\section*{Quantum regression and antibunching of a driven InGaAs dot}

\textbf{Student:} I want the probability of a second photon at delay $\tau$ after a first one. A master equation gives me $\rho(t)$ at one time. How can it know about two times?

\textbf{Lecturer:} It needs an extra premise, so let us list all of them. First, the dot. We model an InGaAs dot as two states: $|g\rangle$, the empty dot, and $|e\rangle$, one exciton. Define
\begin{equation}
\sigma_-=|g\rangle\langle e|,\qquad \sigma_+=|e\rangle\langle g|,\qquad n=\sigma_+\sigma_-=|e\rangle\langle e| .
\end{equation}
The laser is resonant. In the frame rotating at its frequency, and with Hamiltonians divided by $\hbar$, the dot has
\begin{equation}
H=\frac{\Omega}{2}(\sigma_++\sigma_-),\qquad \Omega>0 ,
\end{equation}
where $\Omega$ is an angular frequency.

Second, the dot and its radiation field $E$ form a closed system. In the rotating frame its total Hamiltonian $K$ is taken as time independent, so $U(\tau)=e^{-iK\tau}$ and the total state is $R(t)=U(t)R(0)U^\dagger(t)$. The dot state is $\rho(t)=\mathrm{Tr}_E R(t)$.

Third, the Markov premise, in two parts. For a fixed field state $R_E$, all dot operators $A,C$, all times $t$ considered and all $\tau\ge 0$,
\begin{equation}
\mathrm{Tr}_E\big[U(\tau)\,C R(t)A\,U^\dagger(\tau)\big]
=\mathrm{Tr}_E\big[U(\tau)\,\big(C\rho(t)A\otimes R_E\big)U^\dagger(\tau)\big],
\label{eq:born}
\end{equation}
and for every dot density matrix $\rho$,
\begin{equation}
\mathrm{Tr}_E\big[U(\tau)(\rho\otimes R_E)U^\dagger(\tau)\big]=e^{L\tau}\rho ,
\label{eq:semi}
\end{equation}
with radiative decay at rate $\Gamma>0$ as the only dissipation:
\begin{equation}
L(X)=-i[H,X]+\Gamma\Big(\sigma_-X\sigma_+-\tfrac12 nX-\tfrac12 Xn\Big).
\label{eq:L}
\end{equation}

\textbf{Student:} Why not assume just the master equation, $\dot\rho=L\rho$?

\textbf{Lecturer:} Set $A=C=1$ in \eqref{eq:born} and use \eqref{eq:semi}. You get $\rho(t+\tau)=e^{L\tau}\rho(t)$, which is the master equation. Other choices of $A$ and $C$ are further demands: $CR(t)A$ contains the dot--field correlations of $R(t)$, and \eqref{eq:born} says that they do not affect the later dot operator.

\subsection*{The adjoint equation}

\textbf{Student:} Fine. Where does the adjoint come in?

\textbf{Lecturer:} It moves the time dependence from the state to the observable. Define $L^\dagger$ by requiring, for all dot operators $B$ and $X$,
\begin{equation}
\mathrm{Tr}[B\,L(X)]=\mathrm{Tr}[L^\dagger(B)\,X].
\label{eq:adjdef}
\end{equation}
Now use the cyclic property of the trace on each term of \eqref{eq:L}:
\begin{align}
-i\,\mathrm{Tr}[B(HX-XH)]&=-i\,\mathrm{Tr}[(BH-HB)X]=\mathrm{Tr}\big[i[H,B]X\big],\\
\mathrm{Tr}[B\sigma_-X\sigma_+]&=\mathrm{Tr}[\sigma_+B\sigma_-X],\\
\mathrm{Tr}[B(nX+Xn)]&=\mathrm{Tr}[(Bn+nB)X].
\end{align}
Therefore
\begin{equation}
L^\dagger(B)=i[H,B]+\Gamma\Big(\sigma_+B\sigma_--\tfrac12 nB-\tfrac12 Bn\Big).
\label{eq:adj}
\end{equation}
The commutator changed sign, and the outer $\sigma_-$ and $\sigma_+$ changed places. Applying \eqref{eq:adjdef} repeatedly to the power series of the exponential gives
\begin{equation}
\mathrm{Tr}[B\,e^{L\tau}X]=\mathrm{Tr}[(e^{L^\dagger\tau}B)X].
\end{equation}
With $X=\rho(t)$, the means obey $\frac{d}{dt}\langle B\rangle=\langle L^\dagger(B)\rangle$.

\textbf{Student:} Then I have time-dependent operators $e^{L^\dagger t}B$. I multiply two of them and take the mean. Done?

\textbf{Lecturer:} Try it with the laser off. From \eqref{eq:adj} with $H=0$, $L^\dagger(\sigma_\pm)=-\frac{\Gamma}{2}\sigma_\pm$, $L^\dagger(n)=-\Gamma n$ and $L^\dagger(1)=0$. Compare the product of the evolved operators with the evolved product $\sigma_-\sigma_+=1-n$:
\begin{align}
\big(e^{L^\dagger t}\sigma_-\big)\big(e^{L^\dagger t}\sigma_+\big)&=e^{-\Gamma t}(1-n),\\
e^{L^\dagger t}(\sigma_-\sigma_+)&=1-e^{-\Gamma t}n .
\end{align}
They differ by $1-e^{-\Gamma t}$, which is positive for $t>0$. The adjoint evolution does not respect products, so we must begin from the Heisenberg operators of the closed system, which do.

\subsection*{The regression theorem}

\textbf{Student:} So what is $\langle A(t)B(t+\tau)C(t)\rangle$?

\textbf{Lecturer:} For dot operators, $A(t)=U^\dagger(t)AU(t)$, and likewise for the others. Since $U(t+\tau)=U(\tau)U(t)$, we have $U(t)U^\dagger(t+\tau)=U^\dagger(\tau)$ and $U(t+\tau)U^\dagger(t)=U(\tau)$. Hence
\begin{align}
\langle A(t)B(t+\tau)C(t)\rangle
&=\mathrm{Tr}\big[U^\dagger(t)A\,U^\dagger(\tau)B\,U(\tau)\,C\,U(t)R(0)\big]\nonumber\\
&=\mathrm{Tr}\big[B\,U(\tau)\,C R(t)A\,U^\dagger(\tau)\big].
\label{eq:closed}
\end{align}
The second line moves factors around the trace and inserts $R(t)$. Because $B$ acts on the dot, the field can be traced out first, and \eqref{eq:born} applies:
\begin{equation}
\langle A(t)B(t+\tau)C(t)\rangle
=\mathrm{Tr}\Big[B\,\mathrm{Tr}_E\big\{U(\tau)\big(C\rho(t)A\otimes R_E\big)U^\dagger(\tau)\big\}\Big].
\end{equation}

\textbf{Student:} Now you want to use \eqref{eq:semi}. But you stated it for density matrices, and $C\rho(t)A$ need not even be Hermitian.

\textbf{Lecturer:} Linearity covers that. Any operator $X$ is $X_1+iX_2$ with Hermitian $X_1=(X+X^\dagger)/2$ and $X_2=(X-X^\dagger)/(2i)$. The spectral theorem writes each of these as a real combination of projectors onto single states, and such projectors are density matrices. Both sides of \eqref{eq:semi} are linear, so it holds for every $X$. For $\tau\ge0$ we obtain
\begin{equation}
\boxed{\;\langle A(t)B(t+\tau)C(t)\rangle=\mathrm{Tr}\big[B\,e^{L\tau}\big(C\rho(t)A\big)\big]\;}
\label{eq:qrt}
\end{equation}

\textbf{Student:} And the slogan that correlations obey the equations of the means?

\textbf{Lecturer:} Take operators $B_i$ that close under the adjoint, $L^\dagger(B_i)=\sum_j M_{ij}B_j$. Their means obey $\frac{d}{dt}\langle B_i\rangle=\sum_jM_{ij}\langle B_j\rangle$. Differentiate \eqref{eq:qrt} and use \eqref{eq:adjdef}:
\begin{equation}
\frac{d}{d\tau}\langle A(t)B_i(t+\tau)C(t)\rangle
=\sum_jM_{ij}\langle A(t)B_j(t+\tau)C(t)\rangle .
\label{eq:regress}
\end{equation}

\textbf{Student:} What if the equations of the means contain a constant? A constant has no $B_j$ to attach to.

\textbf{Lecturer:} It belongs to $B_0=1$. In the means $\langle 1\rangle=1$, so you do not see it. In the correlations it becomes $\langle A(t)C(t)\rangle$. Copying the constant without that factor would be an error, and we shall meet it shortly.

\subsection*{Equations for the dot}

\textbf{Student:} Then let me have the equations of the means.

\textbf{Lecturer:} We need $n$ and the Hermitian operator $v=i(\sigma_--\sigma_+)$. The products are $n\sigma_+=\sigma_+$, $\sigma_-n=\sigma_-$, $\sigma_+n=0$ and $n\sigma_-=0$. For $n$,
\begin{equation}
i[H,n]=\frac{i\Omega}{2}(\sigma_--\sigma_+)=\frac{\Omega}{2}v,\qquad
\sigma_+n\sigma_-=0,\qquad n^2=n .
\end{equation}
For $\sigma_-$, $[\sigma_+,\sigma_-]=2n-1$ gives
\begin{equation}
L^\dagger(\sigma_-)=\frac{i\Omega}{2}(2n-1)-\frac{\Gamma}{2}\sigma_- ,
\end{equation}
and $L^\dagger(\sigma_+)$ is its Hermitian conjugate. Combining them,
\begin{align}
L^\dagger(n)&=\frac{\Omega}{2}v-\Gamma n,\label{eq:n}\\
L^\dagger(v)&=\Omega(1-2n)-\frac{\Gamma}{2}v.\label{eq:v}
\end{align}

\textbf{Student:} You dropped the other quadrature, $u=\sigma_-+\sigma_+$.

\textbf{Lecturer:} It decouples: $u$ commutes with $H$, and $L^\dagger(u)=-\frac{\Gamma}{2}u$. Its mean decays to zero. For the other two, set the derivatives of the means to zero. Equation \eqref{eq:n} gives $\langle v\rangle=2\Gamma\langle n\rangle/\Omega$, and \eqref{eq:v} then gives the stationary occupation
\begin{equation}
p=\frac{\Omega^2}{2\Omega^2+\Gamma^2}.
\label{eq:p}
\end{equation}
The deviations from these values obey a linear system whose eigenvalues $\lambda$ satisfy
\begin{equation}
(\lambda+\Gamma)\Big(\lambda+\frac{\Gamma}{2}\Big)+\Omega^2
=\lambda^2+\frac{3\Gamma}{2}\lambda+\Omega^2+\frac{\Gamma^2}{2}=0 .
\label{eq:char}
\end{equation}
The coefficients are positive, so both roots have negative real parts. Since $1,n,u,v$ span the dot operators, every initial $\rho$ tends to one stationary state $\rho_{\rm s}$.

\subsection*{The second photon}

\textbf{Student:} Now the photons. Which correlation does the detector want?

\textbf{Lecturer:} That is the fourth premise. The laser light is excluded from detection. The rate of single clicks is proportional to $\langle\sigma_+\sigma_-\rangle$, and the rate of pairs at delay $\tau$ to $\langle\sigma_+(t)\sigma_+(t+\tau)\sigma_-(t+\tau)\sigma_-(t)\rangle$. The rotating-frame phases cancel because each $\sigma_-$ has a $\sigma_+$ at the same time. In the stationary state,
\begin{equation}
g^{(2)}(\tau)=\frac{\langle\sigma_+(t)\,n(t+\tau)\,\sigma_-(t)\rangle}{p^2}
=\frac{\mathrm{Tr}\big[n\,e^{L\tau}(\sigma_-\rho_{\rm s}\sigma_+)\big]}{p^2},
\end{equation}
by \eqref{eq:qrt} with $A=\sigma_+$, $B=n$ and $C=\sigma_-$.

\textbf{Student:} But $\rho_{\rm s}$ has coherence between $|g\rangle$ and $|e\rangle$. Surely the emitter remembers some of it after the first click.

\textbf{Lecturer:} Look at the operator:
\begin{equation}
\sigma_-\rho_{\rm s}\sigma_+=|g\rangle\langle e|\rho_{\rm s}|e\rangle\langle g|=p\,|g\rangle\langle g| .
\end{equation}
The coherences have dropped out. Let $n_g(\tau)$ be the occupation at time $\tau$ of a dot that starts in $|g\rangle$. Then
\begin{equation}
g^{(2)}(\tau)=\frac{n_g(\tau)}{p}.
\label{eq:ratio}
\end{equation}

\textbf{Student:} Does that agree with your warning about the constant?

\textbf{Lecturer:} Write $G_n$ and $G_v$ for the correlations with $B=n$ and $B=v$. By \eqref{eq:regress},
\begin{equation}
\dot G_n=\frac{\Omega}{2}G_v-\Gamma G_n,\qquad
\dot G_v=\Omega p-2\Omega G_n-\frac{\Gamma}{2}G_v ,
\end{equation}
where $\langle\sigma_+\sigma_-\rangle=p$ multiplies the constant. Both start at zero, because $n$ and $v$ have zero mean in $|g\rangle$. Divide by $p$, and you have the equations of the means for a ground-state start, in agreement with \eqref{eq:ratio}.

\textbf{Student:} Solve them, then.

\textbf{Lecturer:} Write $v_g$ for the mean of $v$ after the same start. From \eqref{eq:n}, $v_g=2(\dot n_g+\Gamma n_g)/\Omega$. Differentiate \eqref{eq:n} and insert \eqref{eq:v}:
\begin{align}
\ddot n_g&=\frac{\Omega}{2}\Big[\Omega(1-2n_g)-\frac{\Gamma}{2}v_g\Big]-\Gamma\dot n_g\nonumber\\
&=\frac{\Omega^2}{2}-\Big(\Omega^2+\frac{\Gamma^2}{2}\Big)n_g-\frac{3\Gamma}{2}\dot n_g .
\label{eq:ode}
\end{align}
The constant solution is $p$. The roots of \eqref{eq:char} are $\lambda=-\frac{3\Gamma}{4}\pm i\mu$ with
\begin{equation}
\mu=\sqrt{\Omega^2-\frac{\Gamma^2}{16}} .
\end{equation}
Take $\Omega>\Gamma/4$ for now, so that $\mu$ is real. Then
\begin{equation}
n_g(\tau)=p+e^{-3\Gamma\tau/4}(a\cos\mu\tau+b\sin\mu\tau).
\end{equation}
The start $n_g(0)=0$ gives $a=-p$. Since $v_g(0)=0$ as well, \eqref{eq:n} gives $\dot n_g(0)=0$, so $-\frac{3\Gamma}{4}a+\mu b=0$ and $b=-3\Gamma p/(4\mu)$. Dividing by $p$,
\begin{equation}
\boxed{\;g^{(2)}(\tau)=1-e^{-3\Gamma\tau/4}\Big[\cos\mu\tau+\frac{3\Gamma}{4\mu}\sin\mu\tau\Big]\;}
\label{eq:g2}
\end{equation}

\subsection*{Is it antibunched?}

\textbf{Student:} It vanishes at $\tau=0$. But it oscillates. Could it return to zero later?

\textbf{Lecturer:} Differentiate. With $\big(\frac{3\Gamma}{4}\big)^2+\mu^2=\Omega^2+\frac{\Gamma^2}{2}$,
\begin{equation}
\frac{dg^{(2)}}{d\tau}=\frac{\Omega^2+\Gamma^2/2}{\mu}\,e^{-3\Gamma\tau/4}\sin\mu\tau .
\label{eq:slope}
\end{equation}
The extrema lie at $\mu\tau=k\pi$, where $g^{(2)}=1-(-1)^ke^{-3\pi k\Gamma/(4\mu)}$. Every minimum after $\tau=0$ is therefore positive, and $g^{(2)}(\tau)>g^{(2)}(0)=0$ for all $\tau>0$. That is antibunching. The first maximum is the highest:
\begin{equation}
\tau_1=\frac{\pi}{\mu},\qquad g^{(2)}(\tau_1)=1+e^{-3\pi\Gamma/(4\mu)} .
\label{eq:max}
\end{equation}
At short delay \eqref{eq:slope} gives $g^{(2)}(\tau)\simeq\frac14(2\Omega^2+\Gamma^2)\tau^2$.

\textbf{Student:} And if I turn the laser down until $\mu$ is imaginary?

\textbf{Lecturer:} For $0<\Omega<\Gamma/4$ put $\mu=i\kappa$ with $\kappa=\sqrt{\Gamma^2/16-\Omega^2}$. The same solution reads
\begin{equation}
g^{(2)}(\tau)=1-e^{-3\Gamma\tau/4}\Big[\cosh\kappa\tau+\frac{3\Gamma}{4\kappa}\sinh\kappa\tau\Big].
\end{equation}
Its slope is $(\Omega^2+\Gamma^2/2)\,e^{-3\Gamma\tau/4}\sinh(\kappa\tau)/\kappa$, which is positive for $\tau>0$. The rise from 0 to 1 is then monotonic. At $\Omega=\Gamma/4$ the limit $\kappa\to0$ gives $1-e^{-3\Gamma\tau/4}(1+3\Gamma\tau/4)$, which also rises monotonically. Antibunching thus holds for every $\Omega>0$ in this model.

\subsection*{Numbers for a model dot}

\textbf{Student:} Give me one dot with numbers.

\textbf{Lecturer:} Take a model InGaAs dot with an assumed radiative lifetime $1/\Gamma=0.8$~ns and an assumed drive $\Omega=5$~ns$^{-1}$. Then $\Gamma=1.25$~ns$^{-1}$, so $\Omega>\Gamma/4$ and \eqref{eq:g2} applies with $\mu=4.99$~ns$^{-1}$. Equation \eqref{eq:p} gives the stationary occupation $p=0.485$.

\textbf{Student:} At what delay has $g^{(2)}$ first risen to one half?

\textbf{Lecturer:} Solving $g^{(2)}(\tau)=\frac12$ on the first rise gives $\tau=0.222$~ns. By \eqref{eq:max} the first maximum comes at $\tau_1=0.630$~ns, with $g^{(2)}(\tau_1)=1.55$.

\textbf{Student:} So at $\tau_1$ a pair is more likely than for independent clicks, although at zero delay there is none.

\textbf{Lecturer:} Yes. The first click puts the dot in $|g\rangle$, and by $\tau_1$ the laser has driven its occupation to $n_g(\tau_1)=0.754$, above the stationary $p$. Their ratio is $g^{(2)}(\tau_1)$.

All three curves start from zero, but only the two stronger drives carry $g^{(2)}$ above the line for independent clicks; the weakest, with $\Omega<\Gamma/4$, gives a monotonic rise. Plotted is $g^{(2)}(\tau)$ for three values of $\Omega$ at the fixed decay rate $\Gamma=1.25$~ns$^{-1}$.

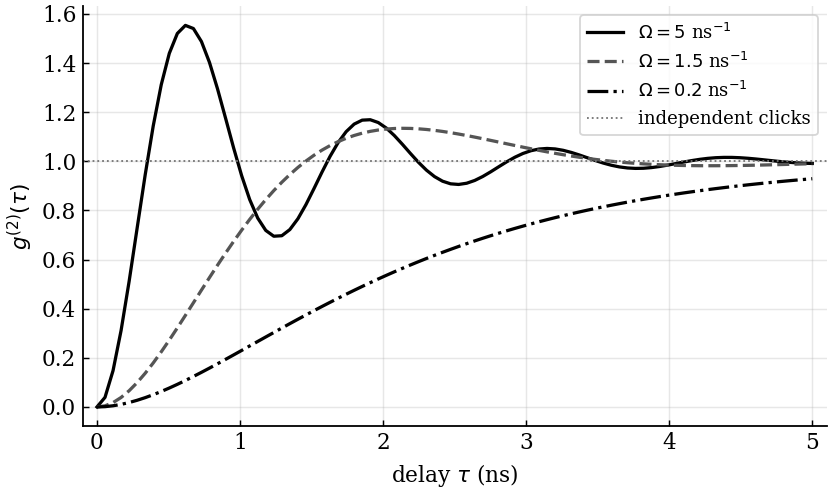

